\section*{Instantaneous response in the viscous law of an isotropic fluid}

\subsection*{Statement}

Let $v$ be the flow velocity and write
\begin{equation}
\theta=\nabla\cdot v,\qquad
S_{ij}=\tfrac12(\partial_i v_j+\partial_j v_i)-\tfrac13\theta\,\delta_{ij}.
\end{equation}
The pressure tensor in the local rest frame is $p\,\delta_{ij}+P_{ij}$, where $p$ is the equilibrium pressure at the actual density and internal energy. The viscous part $P_{ij}$ is taken symmetric, and its scalar part is $\Pi=\tfrac13P_{ii}$. Repeated indices are summed.

If the fluid is invariant under rotations and inversion, and if $P_{ij}$ is linear in the forces at the same place and the same time, then
\begin{equation}
P_{ij}=-2\eta S_{ij}-\zeta\theta\,\delta_{ij},\qquad \eta\ge0,\quad \zeta\ge0 .
\label{law}
\end{equation}
The assumption examined here is \emph{the same time}. In a gas of linear rotors, whose rotational energy follows the translational energy with a delay, dropping it replaces the scalar part of (\ref{law}) by
\begin{equation}
\tau\,\dot\Pi+\Pi=-\zeta\theta ,\qquad \zeta=\tfrac{4}{15}\,p\,\tau ,
\label{relax}
\end{equation}
where the dot is the time derivative following the fluid. The first correction is the second term of
\begin{equation}
\Pi=-\zeta\theta+\zeta\tau\,\dot\theta+\dots
\label{first}
\end{equation}
For a dilation rate of angular frequency $\omega$, its amplitude relative to the leading term is $\omega\tau$.

The setting is $\mathrm{N_2}$ gas, treated as a model gas with classical rotation and frozen vibration. Its shear viscosity is assumed to be 18 $\mu$Pa\,s at each pressure used, and its rotational collision number is assumed to be $Z=$ 5. At 100 kPa and 10 MHz the correction is 2.66 \% of the leading term. At 10 kPa and the same frequency it is 26.6 \%.

\subsection*{Proof of the instantaneous law, and the place of the assumption}

Begin without the assumption. A stress that is linear in the velocity gradient and local in space, but may depend on the past, has the form
\begin{equation}
P_{ij}(t)=-\int_0^\infty K_{ijkl}(s)\,\partial_l v_k(t-s)\,ds .
\end{equation}
Invariance under rotations holds for each delay $s$ separately. A rotation-invariant tensor of rank four is a combination of three products of Kronecker symbols, and the symmetry of $P_{ij}$ makes two of the coefficients equal:
\begin{equation}
K_{ijkl}=A\,\delta_{ij}\delta_{kl}+B\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
\end{equation}
Contraction with the velocity gradient gives $2B\,S_{ij}+(A+\tfrac23B)\,\theta\,\delta_{ij}$. With $G=A+\tfrac23B$,
\begin{equation}
P_{ij}(t)=-\int_0^\infty\left[2B(s)\,S_{ij}(t-s)+G(s)\,\theta(t-s)\,\delta_{ij}\right]ds .
\label{memory}
\end{equation}

A temperature gradient could enter $P_{ij}$ through a tensor of rank three. Inversion reverses the sign of such a tensor, so invariance makes it vanish. The same argument removes the velocity gradient from the heat flux $q$. A tensor of rank two that links $q$ to $\nabla T$ must be a multiple of $\delta_{ij}$, which gives $q=-\lambda\nabla T$ for instantaneous response. The separation by rank and parity therefore holds with memory as well as without it.

The assumption enters in the next step. If the forces do not change during the memory of the kernels, they can be taken out of the integrals in (\ref{memory}). This yields (\ref{law}) with
\begin{equation}
\eta=\int_0^\infty B(s)\,ds,\qquad \zeta=\int_0^\infty G(s)\,ds .
\end{equation}

It enters a second time in the signs. If the entropy depends on density and internal energy alone, the entropy production per volume is
\begin{equation}
\sigma=-\frac{q\cdot\nabla T}{T^2}-\frac{P_{ij}\,\partial_j v_i}{T}
=\frac{\lambda|\nabla T|^2}{T^2}+\frac{2\eta\,S_{ij}S_{ij}}{T}+\frac{\zeta\theta^2}{T}.
\end{equation}
The vector $\nabla T$, the traceless tensor $S_{ij}$ and the scalar $\theta$ can be chosen independently. The second law then requires $\lambda\ge0$, $\eta\ge0$ and $\zeta\ge0$ separately.

\subsection*{Proof of the correction}

Consider a uniform dilation $v=\tfrac13\theta(t)\,r$, sustained by a body force per unit mass $(\tfrac13\dot\theta+\tfrac19\theta^2)\,r$. Density and temperatures stay uniform, $S_{ij}$ vanishes, and there is no heat flux. The scalar channel is thereby isolated.

Let $n$ be the number density, $T_t$ the translational and $T_r$ the rotational temperature. Each kind of motion is taken to have its equilibrium distribution at its own temperature. The energies per molecule are $\tfrac32k_BT_t$ and $k_BT_r$, and the actual pressure is $nk_BT_t$. Energy conservation and a linear exchange law with time $\tau_r$ read
\begin{equation}
\tfrac32\dot T_t+\dot T_r=-T_t\theta,\qquad
\dot T_r=\frac{T_t-T_r}{\tau_r}.
\label{twoT}
\end{equation}
The equilibrium temperature $T$ at the same energy satisfies $\tfrac52T=\tfrac32T_t+T_r$. With $D=T_t-T_r$ and $p=nk_BT$, the viscous pressure is
\begin{equation}
\Pi=nk_B(T_t-T)=\tfrac25\,nk_B\,D .
\label{PiD}
\end{equation}
Subtracting the two rates in (\ref{twoT}) gives
\begin{equation}
\dot D=-\frac{5}{3\tau_r}\,D-\tfrac23\,T_t\,\theta .
\end{equation}
To first order in the departure from a resting equilibrium state, $T_t$ in the last term and $n$ in (\ref{PiD}) take their values in that state. Multiplication by $\tfrac25nk_B$ then gives
\begin{equation}
\dot\Pi=-\frac{\Pi}{\tau}-\tfrac{4}{15}\,p\,\theta,\qquad \tau=\tfrac35\tau_r ,
\end{equation}
which is (\ref{relax}). For a motion with a bounded dilation rate in the past, its solution without a transient is (\ref{memory}) with
\begin{equation}
G(s)=\tfrac{4}{15}\,p\,e^{-s/\tau}.
\end{equation}
The initial value $G(0)$ can be checked independently. With rotation frozen the adiabatic modulus is $\tfrac53p$, and with rotation in equilibrium it is $\tfrac75p$. The difference is $\tfrac{4}{15}p$.

Now expand $\theta(t-s)=\theta(t)-s\,\dot\theta(t)+\dots$ under the integral. The first two moments of $G$ are $\zeta$ and $\zeta\tau$, which proves (\ref{first}). By Taylor's theorem the remainder $\mathcal R$ obeys
\begin{equation}
|\mathcal R|\le\zeta\,\sup|\ddot\theta|\int_0^\infty\frac{s^2}{2\tau}\,e^{-s/\tau}\,ds
=\zeta\tau^2\sup|\ddot\theta| .
\end{equation}

\subsection*{What becomes of the second law}

With two temperatures the entropy per molecule is, up to a constant, $k_B(\tfrac32\ln T_t+\ln T_r-\ln n)$. Since $\dot n=-n\theta$, equations (\ref{twoT}) give
\begin{equation}
\sigma=\frac{nk_B\,D^2}{\tau_r\,T_tT_r}\ge0 .
\end{equation}
To second order in the departure from equilibrium this is $\Pi^2/(\zeta T)$. Multiplying (\ref{relax}) by $-\Pi/(\zeta T)$ and rearranging yields
\begin{equation}
-\frac{\Pi\theta}{T}=\frac{\Pi^2}{\zeta T}+\frac{d}{dt}\left(\frac{\tau\,\Pi^2}{2\zeta T}\right).
\label{balance}
\end{equation}
The bracket equals $15\Pi^2/(8pT)$. It is the amount by which the entropy per volume lies below its equilibrium value at the same energy and density. The product $-\Pi\theta$ thus contains a reversible exchange with this store and need not be positive at each instant. The entropy production remains non-negative, and $\zeta\ge0$ follows from $\tau_r>0$.

\subsection*{Periodic dilation}

For $\theta=\theta_0\cos\omega t$, equation (\ref{relax}) has the periodic solution
\begin{equation}
\Pi=-\zeta\theta_0\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.
\label{periodic}
\end{equation}
The correction in (\ref{first}) is $-\zeta\theta_0\,\omega\tau\sin\omega t$, a quarter period out of phase with the leading term. Its product with $\theta$ averages to zero, so it shifts the phase of the stress without changing the mean dissipation. From (\ref{periodic}) the mean dissipation per volume is
\begin{equation}
-\langle\Pi\theta\rangle=\frac{\zeta\theta_0^2}{2\,(1+\omega^2\tau^2)} ,
\end{equation}
which lies below the instantaneous result by the fraction $\omega^2\tau^2/(1+\omega^2\tau^2)$. The product $-\Pi\theta$ is negative while $\cos\omega t$ and $\cos\omega t+\omega\tau\sin\omega t$ differ in sign. This takes up the fraction $\arctan(\omega\tau)/\pi$ of each period.

The viscous pressure $\Pi$, in units of $\zeta\theta_0$, is plotted over one period of $\theta=\theta_0\cos\omega t$ for the nitrogen model at 10 kPa and 10 MHz, where the assumed $\eta$ and $Z$ give $\omega\tau=$ 0.266. The full solution lags behind the instantaneous law and has a smaller amplitude. The first correction reproduces the zero crossings of the full solution but overestimates its amplitude.

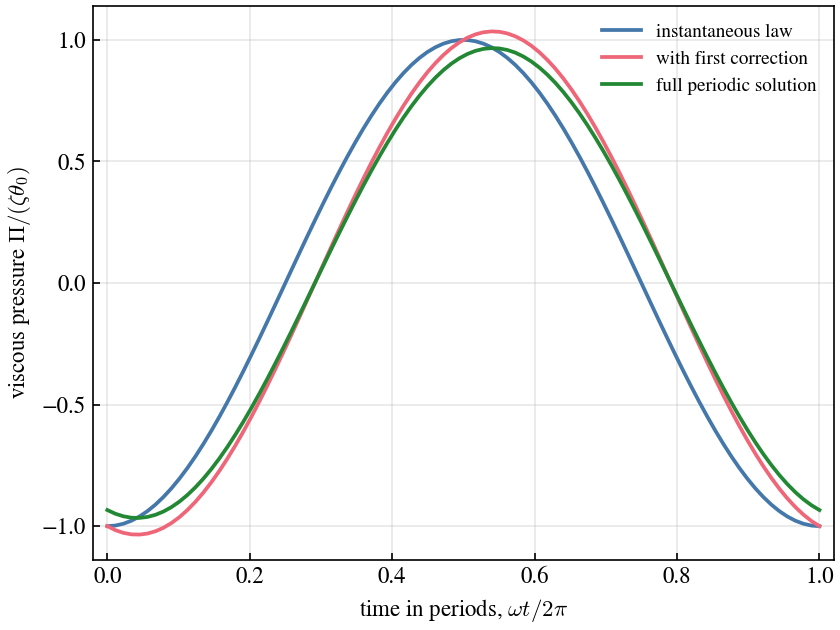

\subsection*{Size in the nitrogen model}

The collision number is defined here by $\tau_r=Z\tau_c$ with $\tau_c=\pi\eta/(4p)$. Hence
\begin{equation}
\tau=\frac{3\pi Z\eta}{20\,p},\qquad \frac{\zeta}{\eta}=\frac{\pi Z}{25}.
\end{equation}
The assumed parameters give $\zeta/\eta=$ 0.628. At fixed $\eta$ and $Z$, the bulk viscosity does not depend on pressure, whereas the delay grows as $1/p$. The table gives the consequences at 10 MHz.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ & $\tau$ & first correction & loss of mean & part of period \\
(kPa) & (ns) & $\omega\tau$ (\%) & dissipation (\%) & with $-\Pi\theta<0$ (\%) \\
\hline
100 & 0.424 & 2.66 & 0.0710 & 0.848 \\
30 & 1.41 & 8.88 & 0.783 & 2.82 \\
10 & 4.24 & 26.6 & 6.63 & 8.29 \\
\hline
\end{tabular}
\end{center}

The linearisation can be checked in the same model. A relative density amplitude $\epsilon$ corresponds to $\theta_0=\epsilon\omega$, and (\ref{PiD}) with (\ref{periodic}) gives the amplitude of the temperature difference,
\begin{equation}
D_0=\tfrac23\,\epsilon\,T\,\frac{\omega\tau}{\sqrt{1+\omega^2\tau^2}}\le\tfrac23\,\epsilon\,T .
\end{equation}
A small density amplitude therefore ensures $D_0\ll T$ at any frequency. For $\epsilon=$ 0.1 \% and $T=$ 300 K, the lowest pressure in the table gives $D_0=$ 51.5 mK.

The condition $\omega\tau<1/100$ fixes the frequencies at which the first correction stays below 1 \% of the instantaneous bulk stress. At 100 kPa these are the frequencies below 3.75 MHz, and the limit falls in proportion to the pressure.